# Curl's relation between the g tensor and the spin–rotation tensor

## Beside the statement

**At the symbols.** The molecule is a rigid frame of nuclei with principal axes $x,y,z$ through its centre of mass and moments of inertia $I_a$. The indices $a,b,c$ run over these axes, and all vector components refer to them. Angular momenta are in units of $\hbar$: $\mathbf L$ is the electronic orbital angular momentum about the centre of mass, $\mathbf S$ the electron spin, $\mathbf J$ the total without nuclear spin, and $\mathbf N=\mathbf J-\mathbf S$. The rotational constants $B_a=\hbar^2/(2I_a)$ are energies. The magnetic flux density is written $\mathbf F$. The Bohr magneton $\mu_B$ and the free-electron factor $g_e$ = 2.00232 are both taken positive.

**At the Hamiltonian.** Both derivations start from

$$H=H_e+H_{so}+\sum_aB_a(J_a-L_a-S_a)^2+\mu_B\sum_aF_a(L_a+g_eS_a).\tag{1}$$

The third term is the kinetic energy of the nuclei, whose angular momentum is $\mathbf J-\mathbf L-\mathbf S$. The electronic Hamiltonian $H_e$ is real and spin-free. Its lowest level is one multiplet of spin $S>0$, without orbital degeneracy. The spin–orbit operator $H_{so}$ is even under time reversal and independent of the field and of the rotation.

**At the definition of the tensors.** Within the lowest multiplet, (1) is replaced by an effective Hamiltonian that acts on rotation and spin:

$$H_{\rm eff}=\sum_aB_aN_a^2+\tfrac12\sum_{ab}\epsilon_{ab}(N_aS_b+S_bN_a)+\mu_B\sum_{ab}F_ag_{ab}S_b+\dots\tag{2}$$

The dots stand for the remaining terms, such as the zero-field splitting and corrections to $B_a$. In both tensors the first index belongs to the rotation or the field and the second to the spin. Curl's relation states that, to first order in $H_{so}$,

$$\Delta g_{ab}\equiv g_{ab}-g_e\delta_{ab}=-\frac{\epsilon_{ab}}{2B_a}.\tag{3}$$

**At the index on $B_a$.** The rotational constant carries the first index, and there is no sum over it. Neither tensor is assumed symmetric. If $g$ is symmetric, (3) gives $\epsilon_{ab}/B_a=\epsilon_{ba}/B_b$, so a nonzero $\epsilon_{ab}$ differs from $\epsilon_{ba}$ when $B_a\ne B_b$.

## Route 1: a sum over electronic states

**At "the cross term".** In the molecular frame $J_a$ acts on the orientation angles, $L_a$ on the electron positions and $S_a$ on the spins, so components of different ones among these three vectors commute. Hence $N_a=J_a-S_a$ commutes with $L_b$, and the nuclear kinetic energy expands as

$$\sum_aB_aN_a^2-2\sum_aB_aN_aL_a+\sum_aB_aL_a^2.\tag{4}$$

The middle term and the orbital Zeeman term contain the same electronic operator. Together they read

$$\sum_au_aL_a,\qquad u_a=\mu_BF_a-2B_aN_a,$$

where $u_a$ does not act on the electron positions.

**At the order of the factors.** The spin is contained in $\mathbf N$, so $[N_a,S_b]=-[S_a,S_b]=-i\sum_ce_{abc}S_c$, with $e_{abc}$ the Levi-Civita symbol. For $a\ne b$ the product $N_aS_b$ is therefore not Hermitian, and the order of $u_a$ and $S_b$ must be kept in what follows. The field components commute with $S_b$.

**At "the orbital moment is quenched".** Let $|n,M\rangle$ be the eigenstates of $H_e$, with spin projection $M$ and excitation energy $\Delta_n$; the lowest multiplet has $n=0$. Because $H_e$, $\mathbf S^2$ and $S_z$ are real operators, these states can be chosen real. The operator $L_a$ is Hermitian, purely imaginary and spin-free. Its elements $L^a_{n0}=\langle n,M|L_a|0,M\rangle$ are thus imaginary, independent of $M$, and zero between multiplets of different spin. A diagonal element must also be real, so $L^a_{00}=0$.

**At the form of the spin–orbit operator.** Take $H_{so}=\sum_i\mathbf q_i\cdot\mathbf s_i$, where $\mathbf s_i$ is the spin of electron $i$ and $\mathbf q_i$ is a Hermitian, purely imaginary operator on its position. A sum of orbital angular momenta about the nuclei, each multiplied by a real radial function, has this form. For fixed $b$, the three operators $\sum_iq_{ib}s_{ic}$ form a vector under spin rotations. Between two multiplets of the same spin $S$, the Wigner–Eckart theorem makes them proportional to the matrices of $S_c$:

$$\langle n,M'|H_{so}|0,M\rangle=\sum_bq^b_{n0}\langle M'|S_b|M\rangle,\qquad q^b_{n0}=\frac1S\langle n,S|\sum_iq_{ib}s_{iz}|0,S\rangle.\tag{5}$$

Since $s_{iz}$ is real, $q^b_{n0}$ is imaginary and $q^b_{00}=0$. Equation (5) holds for a triplet as for a doublet, and it does not require $H_{so}$ to be a multiple of $\mathbf L\cdot\mathbf S$.

**At "second order".** Take $H_e$ as the unperturbed Hamiltonian and the rest of (1) as the perturbation $V$. All rotational and spin states of $n=0$ are then degenerate. First order gives $\sum_aB_aN_a^2+g_e\mu_B\mathbf F\cdot\mathbf S$ and a constant, so at this order $g_{ab}=g_e\delta_{ab}$ and $\epsilon_{ab}=0$. Degenerate perturbation theory gives the next order as

$$H^{(2)}=-\sum_{n\ne0}\frac{V_{0n}V_{n0}}{\Delta_n},\tag{6}$$

in which each electronic element $V_{n0}$ is still an operator on rotation and spin.

Three parts of $V$ connect different electronic states: $H_{so}$, $\sum_au_aL_a$ and $\sum_aB_aL_a^2$. A term bilinear in $u_a$ and $S_b$ needs one factor of the first and one of the second. Multiplets of another spin drop out of this product, because $L_a$ does not reach them. They can contribute to the product of $H_{so}$ with itself, which contains neither $\mathbf N$ nor $\mathbf F$ and belongs to the dots in (2).

**At "the same sum".** With (5), the mixed part of (6) is

$$H_\times=-\sum_{ab}\sum_{n\ne0}\frac{L^a_{0n}q^b_{n0}\,u_aS_b+q^b_{0n}L^a_{n0}\,S_bu_a}{\Delta_n}.$$

The two numerical coefficients are complex conjugates of each other. Each is a product of two imaginary numbers and hence real, so they are equal. It follows that

$$H_\times=-\sum_{ab}K_{ab}(u_aS_b+S_bu_a),\qquad K_{ab}=\sum_{n\ne0}\frac{L^a_{0n}q^b_{n0}}{\Delta_n}.\tag{7}$$

The symmetrised product in (2) thus comes out of the calculation.

**At the factor and the sign.** Insert $u_a=\mu_BF_a-2B_aN_a$ in (7). The field part is $-2\mu_B\sum_{ab}F_aK_{ab}S_b$, and the rotational part is $2\sum_{ab}B_aK_{ab}(N_aS_b+S_bN_a)$. Comparison with (2) gives

$$\Delta g_{ab}=-2K_{ab},\qquad\epsilon_{ab}=4B_aK_{ab}.\tag{8}$$

Eliminating $K_{ab}$ yields (3). The factor $-2B_a$ is the coefficient of $N_aL_a$ in (4): its sign records that the nuclei carry $\mathbf N-\mathbf L$, and its 2 comes from expanding the square. No excitation energy or matrix element has to be known.

## Route 2: the rotating frame and a Legendre transformation

**At "rotation acts like a field".** Now treat the orientation of the frame as a classical variable with angular velocity $\boldsymbol\omega$, and keep $H_m=H_e+H_{so}$ whole. Write the electronic state in the laboratory as $W(t)\psi$, where $W$ is the rotation that carries the laboratory axes into the molecular ones. Its generator is $\mathbf L+\mathbf S$, so $i\hbar W^\dagger\dot W=\hbar\boldsymbol\omega\cdot(\mathbf L+\mathbf S)$. The Schrödinger equation becomes $i\hbar\dot\psi=H'\psi$ with

$$H'=H_m-\hbar\boldsymbol\omega\cdot(\mathbf L+\mathbf S)+\mu_B\mathbf F\cdot(\mathbf L+g_e\mathbf S).\tag{9}$$

For $\hbar\boldsymbol\omega=\mu_B\mathbf F$ the orbital terms cancel, which is Larmor's theorem. The spin terms leave $(g_e-1)\mu_B\mathbf F\cdot\mathbf S$. Rotation and field therefore probe the same orbital operator but weight the spin differently.

**At "the spin of the multiplet".** Let $P_0$ project on the lowest multiplet of $H_e$, and $P$ on the $2S+1$ eigenstates of $H_m$ that grow out of it. These states are assumed to stay separated from all others by a gap. They need not be eigenstates of the true spin, so the spin labels in (2) require a definition. Choose the map

$$U=PP_0\,(P_0PP_0)^{-1/2},$$

where the inverse is taken within the unperturbed multiplet and is assumed to exist. Then $U^\dagger U=P_0$, and $U$ carries each spin state $\chi$ into a state $U\chi$ of the perturbed multiplet, preserving scalar products. Both projectors commute with time reversal, and so does $U$.

**At "linear in the spin".** The operators $U^\dagger L_aU$ and $U^\dagger S_aU$ are Hermitian matrices of dimension $2S+1$, odd under time reversal. Such a matrix decomposes into spin tensors of rank $k\le2S$, and a Hermitian tensor of rank $k$ has the time-reversal sign $(-1)^k$. For $S=1/2$ and $S=1$ the single odd rank available is $k=1$. Hence there are real coefficients $\ell_{ab}$ and $\sigma_{ab}$ such that

$$U^\dagger L_aU=\sum_b\ell_{ab}S_b,\qquad U^\dagger S_aU=\sum_b(\delta_{ab}+\sigma_{ab})S_b.\tag{10}$$

On the right, $S_b$ denotes the spin matrices acting on $\chi$. For $S\ge3/2$, (10) defines the parts of rank 1, and the higher odd ranks go into the dots of (2). The tensor $\ell$ measures the orbital angular momentum that accompanies the spin, and $\sigma$ the departure of the true spin from its label. The Zeeman term of (9) now gives

$$g_{ab}=g_e\delta_{ab}+\ell_{ab}+g_e\sigma_{ab}.\tag{11}$$

**At "the electrons follow the frame".** Assume that the state remains in the multiplet, $\psi=U\chi$. The Lagrangian of frame and electrons is the nuclear kinetic energy plus $\langle\psi|i\hbar\partial_t-H'|\psi\rangle$. With $\bar S_b=\chi^\dagger S_b\chi$ and $\kappa_{ab}=\ell_{ab}+\sigma_{ab}$, it reads

$$\mathcal L=\tfrac12\sum_aI_a\omega_a^2+i\hbar\chi^\dagger\dot\chi+\hbar\sum_a\omega_a\Big(\bar S_a+\sum_b\kappa_{ab}\bar S_b\Big)-E_m-E_Z.\tag{12}$$

Here $E_Z=\mu_B\sum_{ab}F_ag_{ab}\bar S_b$, and $E_m$ is the expectation value of $H_m$. The latter contains the zero-field splitting and depends on neither $\boldsymbol\omega$ nor $\mathbf F$.

**At the passage from angular velocity to angular momentum.** The tensor $\epsilon$ is defined through $\mathbf N$, whereas (12) contains $\boldsymbol\omega$. The momentum conjugate to rotation is the total angular momentum,

$$\hbar J_a=\frac{\partial\mathcal L}{\partial\omega_a}=I_a\omega_a+\hbar\bar S_a+\hbar\sum_b\kappa_{ab}\bar S_b.$$

With $N_a=J_a-\bar S_a$ this becomes $I_a\omega_a=\hbar(N_a-\sum_b\kappa_{ab}\bar S_b)$. In the Legendre transformation to the energy, the terms of (12) that are linear in $\omega_a$ or $\dot\chi$ cancel. What remains is $\tfrac12\sum_aI_a\omega_a^2+E_m+E_Z$, or

$$E=\sum_aB_a\Big(N_a-\sum_b\kappa_{ab}\bar S_b\Big)^2+E_m+E_Z.$$

The term bilinear in $N_a$ and $\bar S_b$ identifies the spin–rotation tensor:

$$\epsilon_{ab}=-2B_a(\ell_{ab}+\sigma_{ab}).\tag{13}$$

**At the term that seems to be lost.** The term $\hbar\boldsymbol\omega\cdot\bar{\mathbf S}$ in (12) is present even without spin–orbit coupling. It describes a spin that stays fixed in the laboratory while the axes turn. The definition $\mathbf N=\mathbf J-\mathbf S$ absorbs it, so it makes no contribution to $\epsilon$.

**At the remainder.** Eliminating $\ell$ between (11) and (13) gives

$$\Delta g_{ab}+\frac{\epsilon_{ab}}{2B_a}=(g_e-1)\,\sigma_{ab}.\tag{14}$$

No expansion in $H_{so}$ has been made so far. The factor $g_e-1$ is the one that Larmor's theorem left over in (9).

**At "to first order".** Multiply $H_{so}$ by a parameter $\eta$ and expand $P=P_0+\eta P_1+\dots$ The condition $P^2=P$ requires $P_1=P_0P_1+P_1P_0$. Multiplying by $P_0$ on both sides gives $P_0P_1P_0=0$. Therefore $U=P_0+\eta P_1P_0+O(\eta^2)$, and

$$U^\dagger S_aU=P_0S_aP_0+\eta\,(P_0P_1S_aP_0+P_0S_aP_1P_0)+O(\eta^2).$$

The spin commutes with $P_0$, so both terms in the bracket contain $P_0P_1P_0$ and vanish. Thus $\sigma=O(\eta^2)$. The orbital angular momentum need not commute with $P_0$, so $\ell$ can have a first-order part. To first order the right side of (14) is zero, and (3) follows again, without a sum over excited states.

## What each route assumes

**At the shared premises.** Both routes need an isolated, orbitally nondegenerate multiplet, and both need the same operator $\mathbf L$ in the rotational and the magnetic coupling. Both take (1) as the whole Hamiltonian. Suppose that terms which already have the bilinear forms in (2) are added to it, with tensors $\epsilon^0$ and $\Delta g^0$; a direct coupling of the spin to the magnetic field of the moving nuclei is such a term. They enter at first order of perturbation theory and add to (8). Relation (3) then connects $\Delta g-\Delta g^0$ with $\epsilon-\epsilon^0$.

**At "rigid".** Both routes work at one nuclear geometry. If (3) is averaged over a distribution of geometries, it gives $\langle\epsilon_{ab}\rangle=-2\langle B_a\Delta g_{ab}\rangle$. Replacing this by a product of averages assumes that the covariance of $B_a$ and $\Delta g_{ab}$ is zero.

**At the premises of route 1.** The rotation is quantised, and the spin $S$ is arbitrary. The spin–orbit, rotational and Zeeman energies are all treated as small against the excitation energies $\Delta_n$, and the series is cut at second order. The spin–orbit operator has the one-electron form used in (5). In return this route fixes the operator ordering and gives each tensor separately through $K_{ab}$.

**At the premises of route 2.** The orientation is classical, and the electronic state is confined to the multiplet, which treats $\hbar|\boldsymbol\omega|$ and $\mu_B|\mathbf F|$ as small against the gap. Of $H_{so}$ the argument uses time-reversal symmetry and the existence of $U$; its smallness enters in the last step. This route gives the remainder (14). It does not fix the operator ordering, because $N_a$ and $\bar S_b$ are commuting numbers in it.

**At the choice of spin axes.** Both routes label the states so that their first-order corrections lie outside the unperturbed multiplet. This is built into (6) and into $U$. Replacing $U$ by $Ue^{-i\varphi S_z}$ is an equally valid labelling, and it turns $S_x$ on the right of (10) into $S_x\cos\varphi-S_y\sin\varphi$. To lowest order $\sigma_{xy}$ then gains $-\varphi$ and $\sigma_{yx}$ gains $+\varphi$. If $\varphi$ is of first order in $H_{so}$, so is the right side of (14). The off-diagonal elements of (3) therefore hold for the stated labelling, while the diagonal elements are unaffected at first order.

## Beside the linear case

**At "for a linear radical".** Put $z$ along the molecular axis and take a $\Sigma$ ground state. The nuclei have no angular momentum about $z$, so the rotational sum in (1) runs over $x$ and $y$, with $B_x=B_y=B$, and the states are restricted to $N_z=L_z$. Since $L_z$ annihilates the ground state, $N_z=0$ there and $K_{zb}=0$. Rotation about $z$ and reflection in a plane containing it make $K$ diagonal, with $K_{xx}=K_{yy}$. The spin–rotation term reduces to $\gamma\,\mathbf N\cdot\mathbf S$ with $\gamma=4BK_{xx}$, and to first order in $H_{so}$

$$\Delta g_\perp=-\frac{\gamma}{2B},\qquad\Delta g_\parallel=0.\tag{15}$$

The second equation comes from $K_{zz}=0$ and needs no rotational constant about the axis. The sum $K_{xx}$ runs over $\Pi$ states of the same spin, which are the states that $L_x$ reaches.

**At the numbers.** Take an O₂-like model molecule in a ${}^3\Sigma_g^-$ state, with two nuclei of mass $m_0$ = 16 amu, an assumed bond length $r$ = 1.2 Å and an assumed $\gamma/h$ = −250 MHz. All the results below are the model's. From $I=m_0r^2/2$ one finds $B/h$ = 43.87 GHz. Equation (15) gives $\Delta g_\perp$ = 0.00285, so $g_\perp$ = 2.00517. A negative $\gamma$ puts $g_\perp$ above $g_e$.

**At a case solved by both routes.** Give the model three orbital states that transform as $L=1$, with projection $m$. The state $m=0$ is the ${}^3\Sigma$ term, and $m=\pm1$ form a ${}^3\Pi$ term at an assumed energy $\Delta$ = 6 eV. Let

$$H_m=\Delta L_z^2+\zeta\,\mathbf L\cdot\mathbf S,\qquad\rho=\zeta/\Delta.$$

In route 1, $q^b_{n0}=\zeta L^b_{n0}$, and $L_x^2$ has the expectation value 1 for $m=0$. Hence $K_{xx}=\rho$, $\gamma=4B\rho$ and $\Delta g_\perp=-2\rho$. Fixing $\zeta$ so that this $\gamma$ is the assumed one gives $\rho$ = −0.00142 and $\zeta$ = −8.55 meV.

For route 2, use the basis $|m,M\rangle$, in which $H_m$ conserves $\Omega=m+M$. The state $|0,\pm1\rangle$ couples with strength $\zeta$ to $|\pm1,0\rangle$, which lies at $\Delta$. The state $|0,0\rangle$ couples with strength $\sqrt2\,\zeta$ to $|p\rangle=(|1,-1\rangle+|{-1},1\rangle)/\sqrt2$, which lies at $\Delta-\zeta$. Solving these two-level problems gives

$$U|0,\pm1\rangle=c_1|0,\pm1\rangle-s_1|{\pm1},0\rangle,\qquad U|0,0\rangle=c_0|0,0\rangle-s_0|p\rangle,$$

where $c_k=\cos\theta_k$, $s_k=\sin\theta_k$, $\tan2\theta_1=2\rho$ and $\tan2\theta_0=2\sqrt2\,\rho/(1-\rho)$, with both angles vanishing at $\rho=0$. The elements of $L_+$ and $S_+$ from $U|0,0\rangle$ to $U|0,1\rangle$, divided by the spin-1 element $\sqrt2$, are

$$\ell_\perp=-c_0s_1-\frac{s_0c_1}{\sqrt2},\qquad1+\sigma_\perp=c_0c_1+\frac{s_0s_1}{\sqrt2}.\tag{16}$$

Expansion gives $\ell_\perp=-2\rho+O(\rho^2)$, in agreement with route 1, and $\sigma_\perp=-\rho^2/2+O(\rho^3)$. Inserting (16) in (11) and (13) gives the second row of the table.

| Method | $\gamma/h$ (MHz) | $-\gamma/(2B)$ | $\Delta g_\perp$ |
|---|---|---|---|
| Route 1 | -250.00 | 0.0028493 | 0.0028493 |
| Route 2 | -249.73 | 0.0028463 | 0.0028453 |

The remainder in (14) is $(g_e-1)\sigma_\perp$ = −1.01 × 10⁻⁶. Its ratio to $\Delta g_\perp$ is −3.56 × 10⁻⁴, and to leading order this ratio is $(g_e-1)\rho/4$.

A common tangent at $\rho=0$ expresses Curl's relation when $\Delta g_\perp$ and $-\gamma/(2B)$ from (16) are plotted against $\rho$, the only model parameter on which they depend; this tangent is the line $-2\rho$ of route 1. At stronger coupling the two curves separate by the remainder $(g_e-1)\sigma_\perp$, which puts $\Delta g_\perp$ below $-\gamma/(2B)$ for either sign of $\rho$. The model molecule, at $\rho$ = −0.00142, lies where the curves and the line cannot be told apart on this scale.

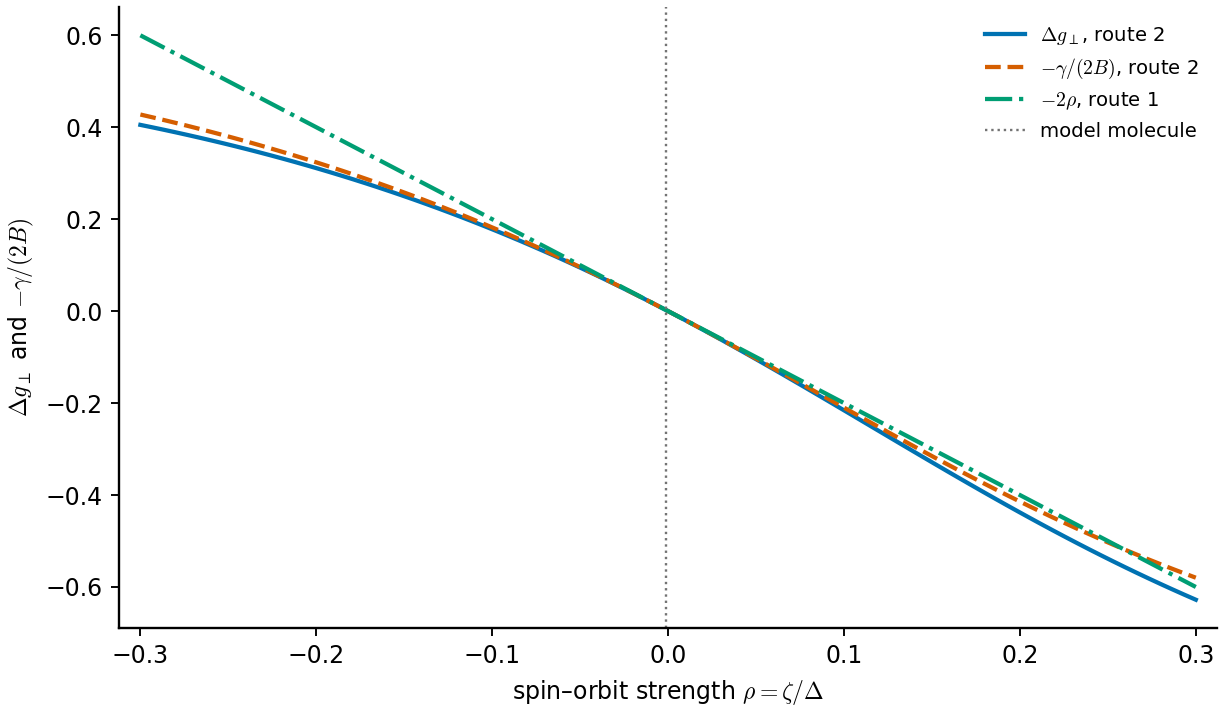

**At the classical frame of route 2.** The same model can be solved with quantised rotation at zero field. Put $\mathbf j=\mathbf L+\mathbf S$ and $X=J(J+1)$. For $J\ge2$ there are nine basis states. The rotational term of (1) equals $B(X-\Omega^2+j_x^2+j_y^2)$ within each $\Omega$, and its elements from $\Omega$ to $\Omega+1$ are $-B\sqrt{X-\Omega(\Omega+1)}$ times those of $j_+$.

To read off $\gamma$, compare the three lowest eigenvalues with those of $B'\mathbf N^2+\gamma\,\mathbf N\cdot\mathbf S+DS_z^2$, where $B'$ and $D$ are effective constants. In this operator the antisymmetric combination of $\Omega=\pm1$ is uncoupled and has the energy $B'X-\gamma+D$. The symmetric combination has the same diagonal element and is coupled by $-(2B'-\gamma)\sqrt X$ to $\Omega=0$, whose diagonal element is $B'(X+2)-2\gamma$. The uncoupled level is thus the middle one, and the outer two are separated by $G_J$, with

$$G_J^2=(2B'-\gamma-D)^2+4X(2B'-\gamma)^2.$$

The middle levels for $J=2$ and $J=3$ differ by $6B'$, and $G_3^2-G_2^2=24(2B'-\gamma)^2$. Numerical diagonalisation of the two nine-state matrices then gives $\gamma/h$ = -249.75 MHz. For this model the quantised rotor lies closer to the value of route 2, which keeps the higher orders in $\rho$, than to that of route 1.